# Thermophotovoltaic efficiency with sub-gap photon recycling

A hot emitter at temperature $T_e$ faces a photovoltaic cell at $T_c<T_e$. The goal is the ratio of electrical output to the net radiant heat that the emitter loses. Work with pencil and paper, and answer each **Predict** question before reading on.

## 1. Premises and conventions

1. Emitter and cell are parallel plates with unit view factor, separated by vacuum. Exchange is by propagating waves, and all powers and rates are per unit area.
2. The emitter is black: it absorbs every photon that reaches it.
3. Above the gap $E_g$ the cell absorbs every incident photon. Each absorbed photon creates one electron-hole pair.
4. Below the gap the cell reflects a fraction $R$ at every energy and angle. The rest becomes heat in the cell or in the sink behind it, both at $T_c$.
5. The quasi-Fermi-level splitting is uniform and equals $qV$, with $0<qV<E_g$. Current density $J$ is positive when the cell delivers power.
6. Per extra photon emitted through the front, there are $1/Y$ extra recombination events, with $0<Y\le 1$ independent of $V$. "Extra" means relative to equilibrium at $T_c$. Luminescence lost through the rear counts among these events.

## 2. Counting photons

Vacuum holds $8\pi E^2/(h^3c^3)$ photon states per volume and energy. Isotropic radiation crosses a plane toward one side at $c/4$ times its density. The flux per unit energy is therefore $bE^2f$, where

$$b=\frac{2\pi}{h^3c^2},\qquad f(E;T,\mu)=\frac{1}{e^{(E-\mu)/kT}-1}.$$

For the emitter $\mu=0$. For above-gap emission by the cell, the generalised Planck law gives $\mu=qV$.

Define the above-gap photon flux $N$, the above-gap power $U$ and the black-body sub-gap power $S$:

$$N(T,\mu)=b\int_{E_g}^{\infty}E^2f\,dE,\qquad U(T,\mu)=b\int_{E_g}^{\infty}E^3f\,dE,$$

$$S(T)=b\int_0^{E_g}E^3f(E;T,0)\,dE.$$

**Predict:** how can the first two integrals be reduced to elementary ones?

Expand $f$ as a geometric series in $e^{-(E-\mu)/kT}$, which converges because $\mu<E_g\le E$. Put $t=E/kT$, $x=E_g/kT$ and $z=e^{(\mu-E_g)/kT}$. Repeated integration by parts gives

$$\int_x^\infty t^2e^{-nt}dt=e^{-nx}\left(\frac{x^2}{n}+\frac{2x}{n^2}+\frac{2}{n^3}\right),$$

$$\int_x^\infty t^3e^{-nt}dt=e^{-nx}\left(\frac{x^3}{n}+\frac{3x^2}{n^2}+\frac{6x}{n^3}+\frac{6}{n^4}\right).$$

Multiply by $e^{n\mu/kT}$ and sum over $n\ge1$. With $\mathrm{Li}_s(z)=\sum_{n\ge1}z^n/n^s$,

$$N=b(kT)^3\left[x^2\mathrm{Li}_1(z)+2x\,\mathrm{Li}_2(z)+2\,\mathrm{Li}_3(z)\right],$$

$$U=b(kT)^4\left[x^3\mathrm{Li}_1(z)+3x^2\mathrm{Li}_2(z)+6x\,\mathrm{Li}_3(z)+6\,\mathrm{Li}_4(z)\right].$$

The total black-body power is $\sigma T^4$, with $\sigma=b k^4\pi^4/15$. Hence

$$S(T)=\sigma T^4-U(T,0).$$

## 3. The current

**Predict:** what must $J$ be when $T_e=T_c$ and $V=0$?

It must vanish, because everything is in equilibrium. Count departures from that state. The emitter supplies $N(T_e,0)-N(T_c,0)$ extra pairs. The bias causes $N(T_c,qV)-N(T_c,0)$ extra front-emitted photons, so premise 6 gives

$$\boxed{\frac{J}{q}=N(T_e,0)-N(T_c,0)-\frac{N(T_c,qV)-N(T_c,0)}{Y}}$$

For $Y=1$ this reduces to $J/q=N(T_e,0)-N(T_c,qV)$.

## 4. The heat drawn from the emitter

Above the gap, the emitter sends out $U(T_e,0)$ and receives $U(T_c,qV)$.

**Predict:** below the gap, which two streams return to the emitter?

The first is its own reflected radiation, $R\,S(T_e)$. The second is thermal emission from the cell side. The sub-gap absorptance is $1-R$, so Kirchhoff's law makes this stream $(1-R)S(T_c)$. The net sub-gap loss is

$$S(T_e)-R\,S(T_e)-(1-R)S(T_c)=(1-R)\left[S(T_e)-S(T_c)\right].$$

Dividing the electrical power by the total net radiant loss gives

$$\boxed{\eta=\frac{JV}{U(T_e,0)-U(T_c,qV)+(1-R)\left[S(T_e)-S(T_c)\right]}}$$

To isolate the role of the mirror, let $\eta_1$ be the value at $R=1$ for the same $J$ and $V$. Taking reciprocals,

$$\frac1\eta=\frac1{\eta_1}+(1-R)\,\frac{S(T_e)-S(T_c)}{JV}.$$

The Planck spectrum rises with temperature, so $S(T_e)>S(T_c)$. For $JV>0$, returning more sub-gap photons therefore lowers $1/\eta$ at fixed $J$, $V$ and $Y$.

## 5. The Carnot bound

Let $\eta_C=1-T_c/T_e$, and take $V>0$ and $J>0$.

**Predict:** at which photon energies does the emitter send more than the cell returns?

The condition $f(E;T_e,0)>f(E;T_c,qV)$ means

$$\frac{E}{T_e}<\frac{E-qV}{T_c}\quad\Longleftrightarrow\quad E>E^*=\frac{qV}{\eta_C}.$$

So $(E-E^*)\left[f(E;T_e,0)-f(E;T_c,qV)\right]\ge0$ at every $E\ge E_g$. Multiply by $bE^2$ and integrate:

$$U(T_e,0)-U(T_c,qV)\ \ge\ \frac{qV}{\eta_C}\left[N(T_e,0)-N(T_c,qV)\right].$$

Since $Y\le1$ and $N(T_c,qV)>N(T_c,0)$, the current formula gives $N(T_e,0)-N(T_c,qV)\ge J/q$. The right side is thus at least $JV/\eta_C$. The sub-gap term in the denominator of $\eta$ is non-negative, so $\eta\le\eta_C$.

## 6. Narrow-band exchange

Now restrict exchange to the band from $E_g$ to $E_g+\delta$. Let a lossless filter return all other photons to the side they came from, set $Y=1$, and let $\delta\to0$. Write $f_e=f(E_g;T_e,0)$ and $f_c(V)=f(E_g;T_c,qV)$. To leading order in $\delta$,

$$J=q\,bE_g^2\delta\,[f_e-f_c(V)],\qquad P_{\rm net}=bE_g^3\delta\,[f_e-f_c(V)].$$

**Predict:** what survives in the ratio $JV/P_{\rm net}$?

The occupation difference cancels wherever it is nonzero:

$$\eta=\frac{qV}{E_g}.$$

Open circuit requires $f_e=f_c$, or $E_g/T_e=(E_g-qV_{oc})/T_c$. Therefore

$$qV_{oc}=E_g\left(1-\frac{T_c}{T_e}\right),\qquad \eta\to1-\frac{T_c}{T_e}\quad\text{as }V\to V_{oc}.$$

At $V_{oc}$ itself both output and net heat vanish, so the efficiency there is a limit.

**Predict:** what happens to the power density on the way to this limit?

Differentiating with respect to $\mu=qV$,

$$\frac{\partial f_c}{\partial\mu}=\frac{f_c(1+f_c)}{kT_c}>0,\qquad \frac{\partial^2f_c}{\partial\mu^2}=\frac{f_c(1+f_c)(1+2f_c)}{(kT_c)^2}>0.$$

The power $p=JV$ is proportional to $\mu(f_e-f_c)$. Its second derivative is proportional to $-2\,\partial f_c/\partial\mu-\mu\,\partial^2f_c/\partial\mu^2<0$. Since $p$ vanishes at $V=0$ and at $V_{oc}$, it has one maximum between them. Beyond that maximum, $\eta$ rises while $p$ falls.

Expanding $f_c$ about open circuit, with $qV=\eta E_g$, gives to first order in $\eta_C-\eta$

$$p\simeq bE_g^3\delta\,\frac{E_g}{kT_c}\,f_e(1+f_e)\,\eta_C\,(\eta_C-\eta).$$

The last part of the efficiency is bought with a proportional loss of power density.

## 7. Choosing the voltage in the broadband cell

Return to the full spectrum. Maximum power requires $J+V\,dJ/dV=0$. Inserting the current formula,

$$Y\left[N(T_e,0)-N(T_c,0)\right]=N(T_c,qV)-N(T_c,0)+qV\,\frac{\partial N}{\partial\mu}(T_c,qV).$$

Differentiating the series multiplies its $n$th term by $n/kT$, so

$$\frac{\partial N}{\partial\mu}=b(kT)^2\left[\frac{x^2z}{1-z}+2x\,\mathrm{Li}_1(z)+2\,\mathrm{Li}_2(z)\right].$$

The right side of the maximum-power condition increases with $V$, so its solution $V_m$ is unique.

**Predict:** is $V_m$ also the voltage of greatest efficiency?

No. At $V_m$ the numerator of $\eta$ is stationary, while $U(T_c,qV)$ grows with $V$ and lowers the denominator. Hence $\eta$ is still rising there, and the trade-off survives in the broadband case.

## 8. Numerical illustration: GaSb without a mirror

Take an emitter at 1400 K and a cell at 300 K. The GaSb gap is 0.73 eV (compiled value at 300 K, Wing 2021). The absent mirror is modelled by $R=0$: all sub-gap radiation entering the cell ends as heat. The model also uses an assumed front luminescence yield $Y=$ 0.01.

**Predict:** will the larger part of the net heat lie above or below the gap?

Solving the maximum-power condition and inserting $V_m$ into the boxed formulas gives:

| Quantity | Value |
|---|---|
| Voltage $V_m$ | 0.427 V |
| Current density $J$ | 3.14 A/cm² |
| Electrical power $JV_m$ | 1.34 W/cm² |
| Net above-gap power | 2.95 W/cm² |
| Net sub-gap power | 18.8 W/cm² |

The larger part lies below the gap: it makes up 86.4 % of the net heat. The efficiency at maximum power is

$\eta=JV_m/P_{\rm net}=$ **6.16 %**.

With the same $J$, $V_m$ and $Y$, complete sub-gap recycling ($R=1$) would give $\eta_1=$ 45.3 %, below the Carnot bound of 78.6 %. These efficiencies belong to the stated model with its assumed $Y$.

The reciprocal relation of Section 4, which isolates the role of the mirror, is drawn here as $\eta$ against $R$, with $T_e=$ 1400 K, $T_c=$ 300 K, $E_g=$ 0.73 eV, $Y=$ 0.01 and the voltage $V_m$ held fixed. The efficiency rises ever more steeply as $R$ approaches 1. At $R=1/2$ it is only 10.8 %, so most of the gain comes from the upper half of the reflectance range.

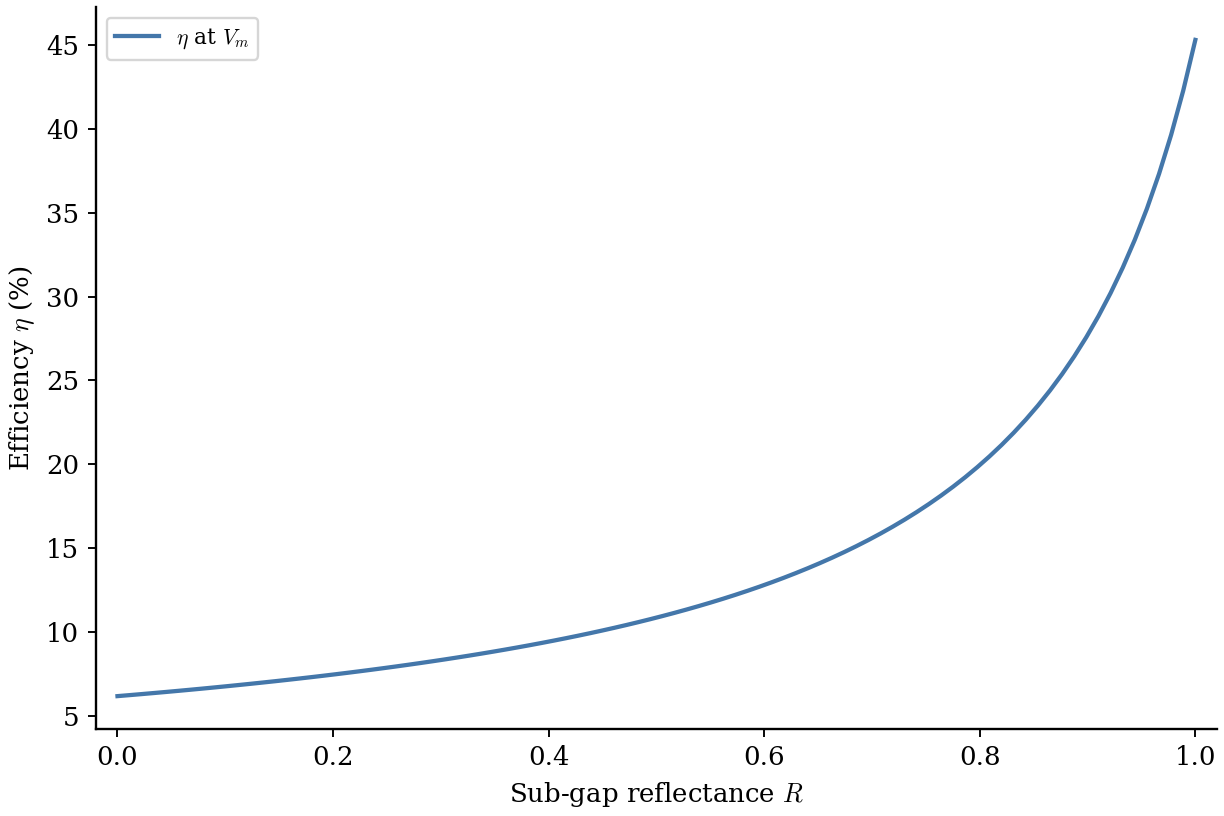

